# Where does the trapped charge leave its mark?

A ferroelectric film, 9.5 nm thick, lies beneath a 0.5 nm nonpolar layer, between two metal plates held at equal voltage. Positive charge $\sigma$ is trapped where the layers meet. To find the film's polarization $P$, one heats it until $P=0$, counts the charge flowing into the top plate, reverses the sign and divides by 0.94, the fraction of any change in $P$ that the top plate registers when cold. In this laterally averaged model, $\sigma$ and the hot film's permittivity are chosen freely, and the interface layer's permittivity stays fixed.

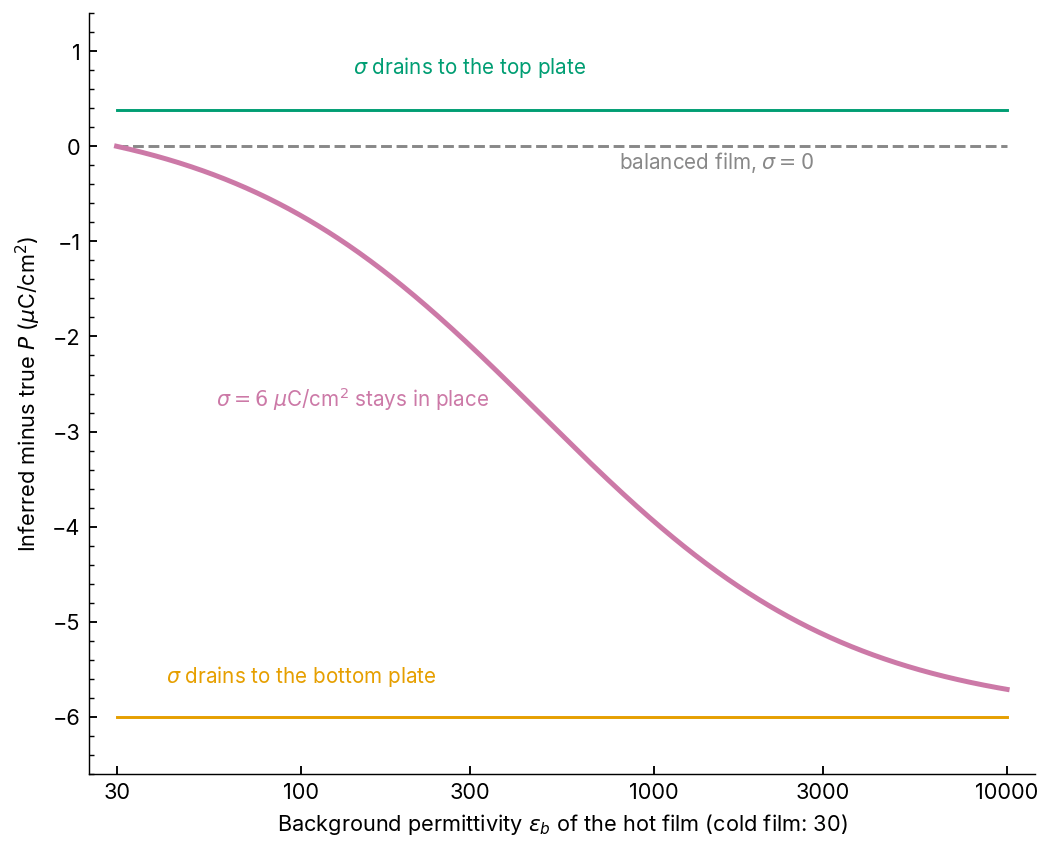

## Stay or leave?

**Tendai:** The figure says that the count works if the trapped charge stays and fails if it escapes.

**Marisol:** I don't think staying or leaving is what matters. Start with the dashed line. What does it tell you?

**Tendai:** Without trapped charge, the hot film's permittivity does no harm. At $P=0$ and equal voltage, the top plate is empty anyway.

**Marisol:** Now compare pink with teal at $\varepsilon_b=1000$. Which is closer to zero?

**Tendai:** Teal. There the charge has escaped, yet the error is much smaller than for the charge that stayed. So my rule is wrong. What replaces it?

## Follow the image charge

**Marisol:** Trapped charge attracts opposite charge onto both plates. The split follows the capacitances of the two layers. In the cold film, the top plate holds 94% of this image charge.

**Tendai:** And heating raises the film's capacitance, so part of the image moves to the bottom plate, through the wire. The counter records that as if it came from $P$.

**Marisol:** Yes. Use it to read the pink curve. Find where it passes $-3$ µC/cm², half of $\sigma$.

**Tendai:** The false count there is $3\times0.94=2.8$. The top plate began with $6\times0.94=5.6$, so it has 2.8 left, slightly less than half of $\sigma$. The film's capacitance must then be slightly larger than the interface layer's.

**Marisol:** Check it. The interface layer has permittivity 25 over 0.5 nm, or 50 per nm. Divide the permittivity you read at that point by 9.5 nm.

**Tendai:** A little over 50 per nm. It fits. Then orange is the limit in which the top plate has lost its whole image.

**Marisol:** And pink approaches it on the right, although its trapped charge never moves. From the wire, a charge that has drained to the bottom plate looks almost the same as one that stayed while its image went there.

**Tendai:** And teal? If $\sigma$ drains to the top plate, it meets the 94% already waiting. Only the missing 6% has to pass through the wire: 0.36 µC/cm², with the opposite sign. Dividing by 0.94 gives the small positive error.

**Marisol:** So for each line, ask how much charge the trapped sheet sends through the wire, and in which direction.